Low-energy Compton theorem from nonrelativistic QED

Statement

A photon of energy ω, momentum k = ωn and polarisation vector ε is scattered by a spin-1/2 particle at rest. It leaves in the forward direction n with polarisation ε′. The particle has mass M, charge Ze and magnetic moment (Z + κ)e/(2M), which defines its anomalous moment κ. To first order in the fine-structure constant α, the amplitude is the following matrix in the spin space of the particle:

f = f₁(ω) ε′*·ε + i f₂(ω) σ·(ε′*×ε),   (1)

f₁ = −Z²α/M + (α_E + β_M)ω² + O(ω⁴),
f₂ = −ακ²ω/(2M²) + O(ω³).   (2)

The terms of order ω⁰ and ω¹ are fixed by the mass, the charge and the magnetic moment, whatever the internal structure of the particle. Further structure first enters through the coefficient of ω² in f₁, which is taken as the definition of the sum α_E + β_M of the electric and magnetic polarisabilities. A particle of unit charge has Z = 1, and the neutron has Z = 0.

Conventions and premises

The units have ħ = c = 1, with Heaviside–Lorentz fields, e > 0 and e² = 4πα. The components of σ are the Pauli matrices. The scattered wave is f e^(iωr)/r, so f is a length and the polarisabilities are volumes. The radiation field is in the Coulomb gauge, with n·ε = n·ε′ = 0. The two structures in (1) are abbreviated as

P = ε′*·ε,   S = σ·(ε′*×ε).

There are three premises.

(a) The theory is Lorentz invariant and gauge invariant, and it conserves parity and time reversal.

(b) The amplitude is taken at order e², without photon loops. The forces that bind the particle are contained in the coefficients of the effective Hamiltonian.

(c) Internal excitation of the particle, or the creation of other massive particles, requires at least an energy Δ > 0, and the photon satisfies ω ≪ Δ and ω ≪ M. The states above Δ are represented by local operators, ordered in a series in momenta and frequencies. This series is the Hamiltonian of nonrelativistic QED (NRQED).

Proof

Step 1. Form of the amplitude

Forward scattering conserves the angular momentum along n. Reversing the photon helicity would change it by 2 units, while the spin of the particle can change by at most 1. The helicity and the spin projection are therefore conserved separately. Reflection in a plane containing n reverses both, which leaves two independent amplitudes: f_par for parallel and f_anti for antiparallel spins of photon and particle.

Take n along z and ε = ε′ = (1, i, 0)/√2. Then P = 1 and ε′*×ε = in, so iS = −σ_z. For the opposite helicity iS = +σ_z. Hence (1) is the general form, with

f_par = f₁ − f₂,   f_anti = f₁ + f₂.   (3)

The absorption and emission parts of the field operator go into each other under the crossing substitution ε ↔ ε′*, k → −k, ω → −ω. The amplitude is a sum over both ways of assigning the two photons to two field operators, so the substitution leaves it unchanged. Since P keeps its sign and S changes sign, f₁ is even in ω and f₂ is odd.

Step 2. The effective Hamiltonian

By gauge invariance the potentials φ and A appear through the term Zeφ, the kinetic momentum Π = p − ZeA, and the fields E and B. Assign dimension 1 to Π and to each derivative, and dimension 2 to E and B. The Hermitian rotational scalars allowed by parity and time reversal are Π² and σ·B at dimension 2, and ∇·E and σ·(E×Π − Π×E) at dimension 3. With these and the two dimension-4 operators E² and B², the Hamiltonian without the rest energy is

H = Zeφ + Π²/(2M) − c_F e σ·B/(2M) − c_D e ∇·E/(8M²)
  − c_S e σ·(E×Π − Π×E)/(8M²) − 2π(a_E E² + a_M B²).   (4)

The coefficient of Π² follows from the energy–momentum relation. The terms with c_F, c_D and c_S are the Fermi, Darwin and spin-orbit terms. The Fermi term gives the particle the magnetic moment c_F e/(2M), so c_F = Z + κ. The constants a_E and a_M are free parameters. The Darwin term drops out of Compton scattering, because ∇·E = 0 for a photon.

In forward scattering from rest, every momentum is 0 or ±k, and each factor A uses up one unit of dimension. An operator of dimension d therefore gives a one-photon vertex of order ω^(d−1) and a two-photon vertex of order ω^(d−2). Two one-photon vertices joined by an energy denominator of order ω give a term of order ω^(d₁+d₂−3). As d₁ and d₂ are at least 2, operators with d ≥ 4 contribute at order ω² at the earliest. The p⁴ correction to the kinetic energy changes a denominator by a relative amount of order ω³ and first contributes at order ω⁴. Thus (4) gives the complete amplitude through order ω.

Step 3. Lorentz invariance fixes c_S

By premise (a), the matrix element of the electromagnetic current between free states of momenta p and p′ is eJ^μ, with

J^μ = ū′[(F₁ + F₂)γ^μ − F₂(p + p′)^μ/(2M)]u.   (5)

The Dirac and Pauli form factors F₁ and F₂ depend on the invariant momentum transfer, and F₁(0) = Z. Below, p, p′ and q = p′ − p are three-vectors, and p⁰ = √(M² + p²). In the Dirac representation, with the normalisation u†u = 1, the spinor u has the upper component Nχ and the lower component N(σ·p)χ/(p⁰ + M). Here χ is a two-component spinor and N² = (p⁰ + M)/(2p⁰), so N = 1 − p²/(8M²) to second order.

For any two vectors v and w,

(σ·v)(σ·w) = v·w + iσ·(v×w).   (6)

Define X = q²/(8M²) − iσ·(p′×p)/(4M²). Through second order in the momenta, and as matrices between the two-component spinors,

ū′γ⁰u = 1 − (p² + p′²)/(8M²) + (σ·p′)(σ·p)/(4M²) = 1 − X,

(p⁰ + p′⁰)ū′u/(2M) = 1 + (p² + p′²)/(8M²) − (σ·p′)(σ·p)/(4M²) = 1 + X,

ū′γu = (p + p′ + iσ×q)/(2M).

Insertion into (5) gives

J⁰ = F₁ − (F₁ + 2F₂)X,
J = [F₁(p + p′) + i(F₁ + F₂)σ×q]/(2M).   (7)

For static potentials proportional to e^(iq·r), the part of (4) linear in the potentials must have the matrix element e(φJ⁰ − A·J). The fields are E = −iqφ and B = iq×A. The Fermi term then gives −eA·(ic_F σ×q)/(2M). The spin-orbit term gives eφ ic_S σ·(p′×p)/(4M²), because q×(p + p′) = 2p′×p.

Comparison with the spin-dependent parts of (7) at small q yields c_F = F₁(0) + F₂(0) and c_S = F₁(0) + 2F₂(0). Hence F₂(0) = κ, and

c_F = Z + κ,   c_S = Z + 2κ = 2c_F − Z.   (8)

Step 4. Normalisation

In a unit quantisation volume each photon carries a factor 1/√(2ω). With this factor removed, the fields to be inserted at a vertex are

absorbed photon:  A = ε e^(ik·r),  E = iωA,  B = n×E,
emitted photon:  A = ε′* e^(−ik·r),  E = −iωA,  B = n×E.   (9)

Let H₁ and H₂ be the parts of (4) that are linear and quadratic in the radiation field. The transition matrix element is T = W/(2ω), where

W = ⟨out|H₂|in⟩ + Σ_m ⟨out|H₁|m⟩⟨m|H₁|in⟩/(ℰ_in − ℰ_m)

and ℰ denotes the unperturbed energy of a state.

The incident flux is 1, and the density of final states per unit solid angle is ω²/(2π)³. Recoil does not alter this density in the forward direction, since the recoil energy (k − k′)²/(2M) is stationary when the final photon momentum k′ equals k. The golden rule then gives the differential cross section (ω/2π)²|T|². With the sign of the Born formula for an outgoing wave,

f = −ωT/(2π) = −W/(4π).   (10)

Step 5. The two-photon vertices

Putting Π = p − ZeA into (4) gives the two-photon, or seagull, terms

H₂ = Z²e²A²/(2M) + Z c_S e² σ·(E×A)/(4M²) − 2π(a_E E² + a_M B²).

Summing over both assignments of the photons (9) makes the replacements

A² → 2P,   E² → 2ω²P,   B² → 2ω²P,

E×A → iω ε×ε′* − iω ε′*×ε = −2iω ε′*×ε.

By (10) and e² = 4πα, these vertices contribute

f_seagull = [−Z²α/M + (a_E + a_M)ω²]P + i[Z c_S αω/(2M²)]S.   (11)

Step 6. Two one-photon vertices

Between particle momenta p and p′, the one-photon vertex is

−Ze A·(p + p′)/(2M) − c_F e σ·B/(2M) − c_S e σ·[E×(p + p′)]/(8M²).

There are two time orderings. Write x = ω/M.

In the direct ordering the photon is absorbed first. The intermediate state has particle momentum k and no photon, and the energy denominator is ω − ω²/(2M) = ω(1 − x/2).

In the crossed ordering the final photon is emitted first. The intermediate state has particle momentum −k and two photons, and the denominator is −ω − ω²/(2M) = −ω(1 + x/2).

At both vertices p + p′ = ±k, with the upper sign for the direct ordering. The term in A·(p + p′) vanishes, because the photons are transverse. Since E×(±k) = ∓ωB, the other two terms combine into

−[e/(2M)] (c_F ∓ c_S x/4) σ·B.

Introduce b = n×ε and b′ = n×ε′*. Apart from the plane-wave factors, B = iωb for the absorbed photon and B = −iωb′ for the emitted one. The second-order part of W is therefore

W₂ = [e²ω/(4M²)] [g(x)(σ·b′)(σ·b) − g(−x)(σ·b)(σ·b′)],

g(x) = (c_F − c_S x/4)²/(1 − x/2).   (12)

The vectors b and b′ are ε and ε′* rotated through a right angle about n. This rotation preserves their scalar product and also their vector product, which lies along n. By (6), (σ·b′)(σ·b) = P + iS and (σ·b)(σ·b′) = P − iS. Equation (10) now gives

f_second = −[αω/(4M²)] {[g(x) − g(−x)]P + i[g(x) + g(−x)]S}.   (13)

The expansion of (12) is g(x) = c_F² + c_F(c_F − c_S)x/2 + O(x²), and c_F − c_S = −κ by (8). Hence

f_second = [ακc_F ω²/(4M³) + O(ω⁴)]P − i[αc_F²ω/(2M²) + O(ω³)]S.   (14)

The term linear in ω is the double Fermi insertion. It survives the opposite signs of the two denominators because σ·b and σ·b′ do not commute.

Step 7. The sum

Adding (11) and (14) gives the Thomson term f₁(0) = −Z²α/M and the spin term

f₂ = [αω/(2M²)] (Z c_S − c_F²) + O(ω³).

The relation (8) reduces the bracket to

Z c_S − c_F² = Z(Z + 2κ) − (Z + κ)² = −κ².   (15)

For unit charge this reads c_S − c_F² = −(c_F − 1)². The spin-orbit seagull cancels the parts Z² and 2Zκ of the double Fermi insertion. The linear term thus vanishes for κ = 0 and is independent of the sign of κ.

For the Hamiltonian (4), the coefficient of ω² in f₁ is

α_E + β_M = a_E + a_M + ακ(Z + κ)/(4M³).   (16)

The last term comes from the recoil energy in the denominators and from the product of the Fermi and spin-orbit vertices. By step 2, any further operator of dimension 4 contributes at order ω² at the earliest. By step 1, a term of that order belongs to f₁, so it adds a constant to the right side of (16) and leaves the form of (2) unchanged. Step 1 also makes the remainders O(ω⁴) in f₁ and O(ω³) in f₂. This proves (1) and (2).

Illustration: a model neutron

For Z = 0 the Thomson term and the spin-orbit seagull vanish. Equation (8) gives c_F = κ and c_S = 2κ, so that g(x) = κ²(1 − x/2). The whole linear term then comes from the double Fermi insertion. With ħ and c restored, the two leading terms are

f₁ = (α_E + β_M)|k|²,   f₂ = −ακ²λ²|k|/2,

where λ = ħ/(Mc), and |k| = ω/(ħc) is the wave number of a photon of energy ω.

Take a neutral particle with the neutron rest energy Mc² = 939.6 MeV, for which λ = 0.210 fm. Give it the assumed anomalous moment κ = −1.9 and the assumed polarisability sum α_E + β_M = 0.0015 fm³. The results below are those of this model. The last term of (16) is ακ²λ³/4 = 6.10 × 10⁻⁵ fm³, or 4.1 per cent of the assumed sum.

Let the photon energy be ω = 10 MeV, which is taken to satisfy premise (c). Then x = 0.0106 and |k| = 0.0507 fm⁻¹, and the two terms are

f₁ = 3.85 × 10⁻⁶ fm,   f₂ = −2.94 × 10⁻⁵ fm.

By (3), the amplitudes for parallel and antiparallel spins are

f_par = 3.33 × 10⁻⁵ fm,   f_anti = −2.56 × 10⁻⁵ fm.

For an unpolarised target, the forward differential cross section is the mean of their squares, f₁² + f₂² = 8.82 × 10⁻¹⁰ fm² per steradian. The ratio f₁/|f₂| is 0.131, so the spin term fixed by the theorem is the larger of the two, and the amplitudes for the two spin orientations have opposite signs.

Step 7 fixes the term linear in ω, and the plot shows how it separates f_par from f_anti as the photon energy grows, for the model neutron with κ = −1.9 and α_E + β_M = 0.0015 fm³ and with only the two leading terms kept. The amplitudes leave zero along the straight lines −f₂ and f₂, whose opposite slopes are set by the mass and the anomalous moment. Further structure enters through their mean f₁, which grows as ω² and bends both curves upward by the same amount.

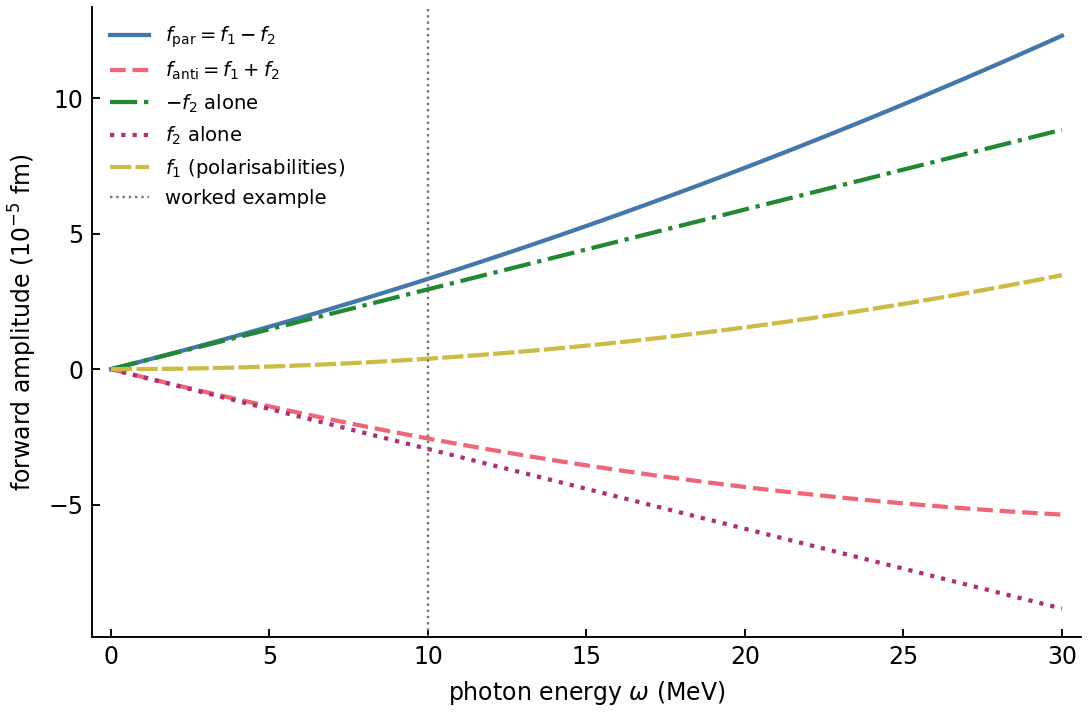

